1. On the premises. Two parallel plates of unbounded area face each other across a vacuum gap 0 < z < d. Plate 1, below the gap, is at rest. An external agent moves plate 2 along +x at constant speed v and constant d. Each plate is a linear, passive, non-magnetic medium with a local, isotropic permittivity ε(ω). Each is kept at zero temperature in its own rest frame, so that its spontaneous charge fluctuations are those of the isolated plate in its ground state. The fluctuations of the two plates are independent.

Retardation is omitted: the electric field is −∇φ, and the two rest frames are related by a Galilean transformation, which leaves the potential φ unchanged. The coupled plates are taken to have no growing mode, so that a steady state exists; comment 9 proves this for ohmic plates. The quantity sought is F/A, the x component of the force per area on plate 1.

Units are SI. A field is written as ∫d²k dω/(2π)³ of an amplitude times exp[i(𝐤·𝐬 − ωt)], with 𝐬 = (x, y), k = |𝐤| and ω running over both signs.

2. On what reflection means in electrostatics. By Laplace's equation each amplitude varies with z as exp(±kz). Let an outside source apply the potential φ₀ exp(kz) to plate 1. The plate adds −rφ₀ exp(−kz) in the gap, and this defines r. Just above the surface the ratio (∂φ/∂z)/φ is then k(1 + r)/(1 − r).

Let the plate be a film of thickness h with vacuum behind it. A potential even about its midplane is a cosh inside the film, and an odd one is a sinh. Just below the surface the same ratio is therefore kβ₊ or kβ₋, with β₊ = tanh(kh/2) and β₋ = coth(kh/2). Continuity of φ and of ε ∂φ/∂z gives (1 + r±)/(1 − r±) = β±ε. A field applied from one side is half the sum of an even and an odd field, so

r = (r₊ + r₋)/2,  r± = (β±ε − 1)/(β±ε + 1).  (1)

For h → ∞ this becomes (ε − 1)/(ε + 1). The argument k of r is suppressed below. A real potential induces a real response, so r(−ω) = r(ω)*. Thus Im r is odd in ω, and passivity makes it non-negative for ω > 0.

3. On the strength of the noise. By Gauss's law, a charge sheet of unit amplitude at height z′ produces the potential exp(−k|z − z′|)/(2ε₀k). The charge density ρ of plate 1 therefore acts on the gap through the single moment Q = ∫ρ exp(kz) dz, whose potential there is Q exp(−kz)/(2ε₀k). The same moment multiplies φ₀ in the energy of coupling to the applied potential. Hence Q and −φ₀ are a conjugate coordinate and force. Writing Q = −χφ₀ and comparing with the definition of r gives χ = 2ε₀kr.

Let ⟨X*Y⟩ denote the symmetrised correlation of two amplitudes, with (2π)³ and the delta functions in 𝐤 and ω removed. The mean product of two real fields at one point is then ∫d²k dω/(2π)³ Re⟨X*Y⟩. For a linear system in its ground state the fluctuation–dissipation theorem gives ⟨Q*Q⟩ = ħ sgn(ω) Im χ. The spontaneous surface potential N₁ = Q/(2ε₀k) thus has the spectrum

S₁ = ⟨N₁*N₁⟩ = ħ sgn(ω) Im r₁(ω)/(2ε₀k).  (2)

4. On where the velocity enters. In the rest frame of plate 2 the coordinate is x′ = x − vt, and the phase kₓx − ωt becomes kₓx′ − ω′t, with

ω′ = ω − Ω,  Ω = kₓv.

Plate 2 therefore reflects with r₂(ω′). Its spontaneous surface potential N₂ has the spectrum S₂ given by (2) with r₂ in place of r₁ and ω′ in place of ω, in the sign function as well. Independence means ⟨N₁*N₂⟩ = 0.

5. On summing the reflections. Write the potential in the gap as

φ = U₁ exp(−kz) + U₂ exp[−k(d − z)],

where U₁ and U₂ are the potentials that the plates produce at their own surfaces. Put p = exp(−kd). Each plate emits its noise and reflects what arrives from the other:

U₁ = N₁ − r₁pU₂,  U₂ = N₂ − r₂pU₁.

With D = 1 − r₁(ω)r₂(ω′)p², the solution is U₁ = (N₁ − r₁pN₂)/D and U₂ = (N₂ − r₂pN₁)/D. For |r₁r₂|p² < 1, the geometric series for 1/D counts the round trips across the gap. Since the noises are independent, ⟨U₁*U₂⟩ = −p(r₂S₁ + r₁*S₂)/|D|², and so

Im⟨U₁*U₂⟩ = p(S₂ Im r₁ − S₁ Im r₂)/|D|².  (3)

6. On how decaying fields carry momentum. The force per area on plate 1 is the mean Maxwell stress ε₀E(x)E(z) on a plane in the gap, where E(x) and E(z) are the field components along x and z. Their amplitudes are

E(x) = −ikₓφ,  E(z) = k{U₁ exp(−kz) − U₂ exp[−k(d − z)]}.

In the product E(x)E(z)* the terms in |U₁|² and |U₂|² are imaginary and drop out of the real part. For the same reason there is no stress behind the plate, where a single exponential is present. The cross terms leave

ε₀ Re⟨E(x)E(z)*⟩ = 2ε₀kₓkp Im⟨U₁*U₂⟩.  (4)

This does not depend on z, so plate 2 feels the opposite force. Inserting (2) and (3) into (4) and summing over the modes gives

F/A = ħ ∫d²k dω/(2π)³ kₓp² Im r₁(ω) Im r₂(ω′) [sgn ω′ − sgn ω]/|D|².  (5)

7. On the frequency window and the prefactor. The bracket in (5) vanishes unless ω and ω′ have opposite signs. For kₓ > 0 this confines ω to 0 < ω < Ω, where the bracket equals −2. In that window Im r₂(ω′) = −Im r₂(Ω − ω), and the two minus signs cancel.

Under (𝐤, ω) → (−𝐤, −ω), the four factors kₓ, Im r₁, Im r₂ and the bracket each change sign, while D goes into D*. The half-plane kₓ < 0 therefore contributes as much as kₓ > 0. The prefactor becomes 2·2·ħ/(2π)³, and

F/A = (ħ/2π³) ∫(kₓ>0) d²k kₓ exp(−2kd) ∫₀^Ω dω Im r₁(ω) Im r₂(Ω − ω)/|D|²,  (6)

with D = 1 − r₁(ω) r₂(Ω − ω)* exp(−2kd). The complex conjugate comes from reversing the sign of the frequency in r₂. The integrand is non-negative, so plate 1 is dragged along and plate 2 is held back. At v = 0 the window closes and the force vanishes.

To lowest order in the reflections D = 1, and

F/A = (ħ/2π³) ∫(kₓ>0) d²k kₓ exp(−2kd) ∫₀^Ω dω Im r₁(ω) Im r₂(Ω − ω).  (7)

8. On where the work goes. Fermi's golden rule gives (7) by a second route. By comment 3, the Coulomb energy couples the charge moments of the two plates with strength p/(2ε₀k), and by comment 4 this coupling oscillates at the frequency Ω. Acting on the ground state, it creates a pair of excitations: one in plate 1 with momentum ħ𝐤 and frequency ω, and one in plate 2 with momentum −ħ𝐤 and rest-frame frequency Ω − ω. Both frequencies must be positive, which is the window of comment 7.

The unsymmetrised ground-state spectrum of each moment is 2ħ Im χ = 4ħε₀k Im r at positive frequency. The rate of pair creation per area, in the element d²k dω/(2π)³, is therefore

ħ⁻² [p/(2ε₀k)]² (4ħε₀k)² Im r₁(ω) Im r₂(Ω − ω) = 4p² Im r₁(ω) Im r₂(Ω − ω).

Multiplying by the momentum ħkₓ and integrating reproduces (7). Each pair has the total rest-frame energy ħΩ = ħkₓv, so the power Fv supplied by the agent equals the rate at which excitation energy appears in the plates.

9. On ohmic plates and their stability. Take identical plates with

ε(ω) = ε∞ + iσ/(ε₀ω),

where the conductivity σ > 0 and the background permittivity ε∞ ≥ 1 are constants. For Im ω ≥ 0 the real part of ε is positive, so (1) gives |r| ≤ 1. The real shift Ω does not change Im ω. Hence

|D| ≥ 1 − p² > 0

in the closed upper half-plane, for k > 0. The free modes of the coupled plates are the zeros of D, so none of them grows, at any v.

For real ω, writing r± = 1 − 2/(β±ε + 1) gives

Im r± = [2ε₀ω/(β±σ)]/(1 + ω²τ±²),  τ± = (ε∞ + 1/β±)ε₀/σ.  (8)

Now use 1/β₊ + 1/β₋ = 2 coth(kh) and define g = (2ε₀/σ) coth(kh). Then Im r ≤ gω for ω > 0. As ω → 0, r tends to 1 and Im r/ω tends to g. For thick plates the low-frequency form is Im r = 2ε₀ω/σ.

10. On the factor 15/64. Insert this thick-plate form into (7). The frequency integral is

(2ε₀/σ)² ∫₀^Ω ω(Ω − ω) dω = 2ε₀²Ω³/(3σ²).

With kₓ = k cos θ and d²k = k dk dθ, there remains

F/A = [ħε₀²v³/(3π³σ²)] ∫cos⁴θ dθ ∫₀^∞ k⁵ exp(−2kd) dk.

The angle runs from −π/2 to π/2 and gives 3π/8. The radial integral is 5!/(2d)⁶ = 15/(8d⁶). Calling the result f₀,

f₀ = 15ħε₀²v³/(64π²σ²d⁶).  (9)

One power of v comes from the width of the window, and one from each factor Im r.

11. On ζ(5) and the film thickness. Since r tends to 1, slow motion does not make D tend to 1: it tends to 1 − p². Put ω = uΩ in (6), with 0 < u < 1, and divide by v³. By comment 9 the integrand is bounded above by its own limit for v → 0, and that limit is integrable. Dominated convergence then allows the limit to be taken under the integral. With ξ = 2kd, the leading term is

F/A = Gf₀,  G = (1/5!) ∫₀^∞ W(ξ) dξ,  (10)

W(ξ) = ξ⁵ coth²(ξh/2d) q/(1 − q)²,  q = exp(−ξ).

The same bound makes Gf₀ an upper limit on (6) at every speed.

For thick plates the coth is 1. Expand q/(1 − q)² = Σ nqⁿ, with n from 1 to ∞, and use ∫₀^∞ ξ⁵ exp(−nξ) dξ = 5!/n⁶. This gives G = Σ 1/n⁵ = ζ(5), so

F/A = 15ζ(5)ħε₀²v³/(64π²σ²d⁶).  (11)

Multiple reflections raise the force by 3.7 percent. The increase is this small because the weight ξ⁵ exp(−ξ) peaks at ξ = 5, where a round trip carries the factor exp(−5).

For h = d the factor multiplying ξ⁵ in W is q(1 + q)²/(1 − q)⁴ = Σ (2n³ + n)qⁿ/3, and therefore G = [2ζ(3) + ζ(5)]/3. For h/d → 0, replacing the coth by the inverse of its argument gives G → ζ(3)d²/(5h²). The coefficient of v³ then falls as d⁻⁴ and depends on the film through its sheet conductance σh.

The factor G falls along the thin-film form ζ(3)d²/(5h²) and then levels off at the thick-plate value ζ(5), with the two limits crossing at h/d = 0.48. The full curve is (10) plotted against h/d, and it gives the leading term of F/A in units of f₀ at fixed σ, v and d. Films much thinner than the gap thus feel a far larger drag than thick plates, while at h = d the excess is only 11 percent.

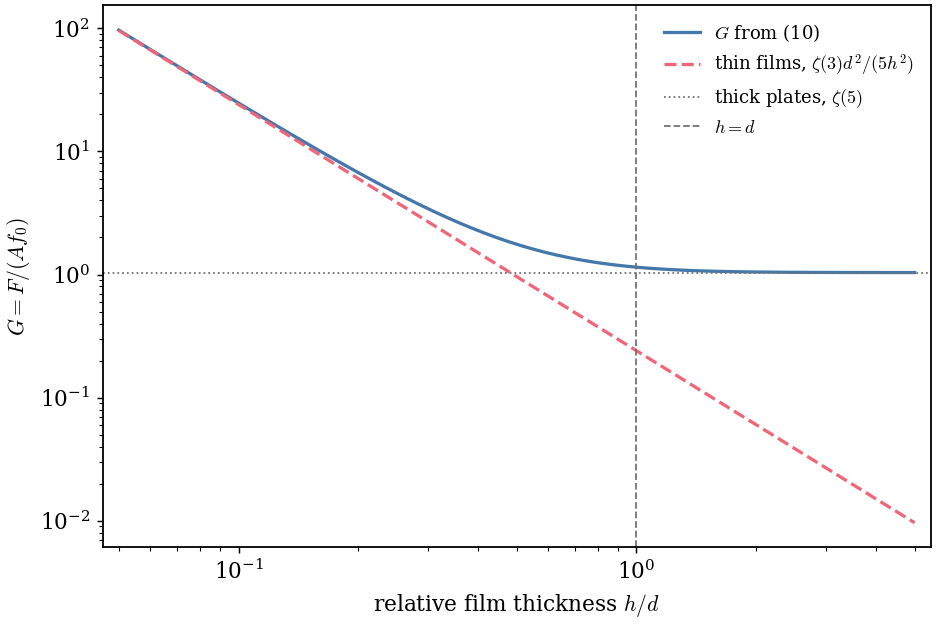

12. On how slow the motion must be. The integrand of (6) differs from its limiting form by three factors, each between 0 and 1. Two of them have the form Im r/(gω), at the frequencies ω and Ω − ω. Since τ₊ ≥ τ₋, (8) gives Im r/(gω) ≥ 1 − ω²τ₊². Their two deficits from 1 add up to at most Ω²τ₊², because ω² + (Ω − ω)² ≤ Ω².

The third factor is (1 − p²)²/|D|². From (1), |1 − r| ≤ gω, and with |r| ≤ 1 this gives |1 − r₁(ω)r₂(Ω − ω)*| ≤ gΩ. Hence |D| ≤ (1 − p²)(1 + y), where y = gΩp²/(1 − p²), and the third factor is at least 1 − 2y.

The deficit of such a product is at most the sum of the separate deficits. Using Ω ≤ kv,

(1 − δ)Gf₀ ≤ F/A ≤ Gf₀,  (12)

δ = ∫₀^∞ W [(kvτ₊)² + 2gkv q/(1 − q)] dξ / ∫₀^∞ W dξ.

In terms of the dimensionless speed η = ε₀v/(σd),

kvτ₊ = (ηξ/2)[ε∞ + coth(ξh/4d)],  gkv = ηξ coth(ξh/2d).

Under the premises of comments 1 and 9, the cubic law thus holds to a relative error of at most δ, and δ vanishes with η.

13. On the size of the force between oxide films. Represent two free-standing indium tin oxide films by a model conducting oxide with an assumed conductivity σ = 10⁵ S/m and an assumed background permittivity ε∞ = 4. The numbers that follow belong to this model. Let the films be h = 10 nm thick, a distance d = 10 nm apart, and sheared at v = 10 m/s, so that η = 8.85 × 10⁻⁸.

For thick plates, the lowest-order result (9) is f₀ = 1.96 × 10⁻¹⁷ Pa, and multiple reflections bring it to 2.04 × 10⁻¹⁷ Pa by (11). The films have h = d, so G = 1.147, and (10) gives

F/A = 2.25 × 10⁻¹⁷ Pa.

By (12), the full expression (6) lies below this value by a fraction of at most δ = 2.4 × 10⁻⁸. To keep the films sliding, the agent supplies the power per area Fv/A = 2.25 × 10⁻¹⁶ W/m².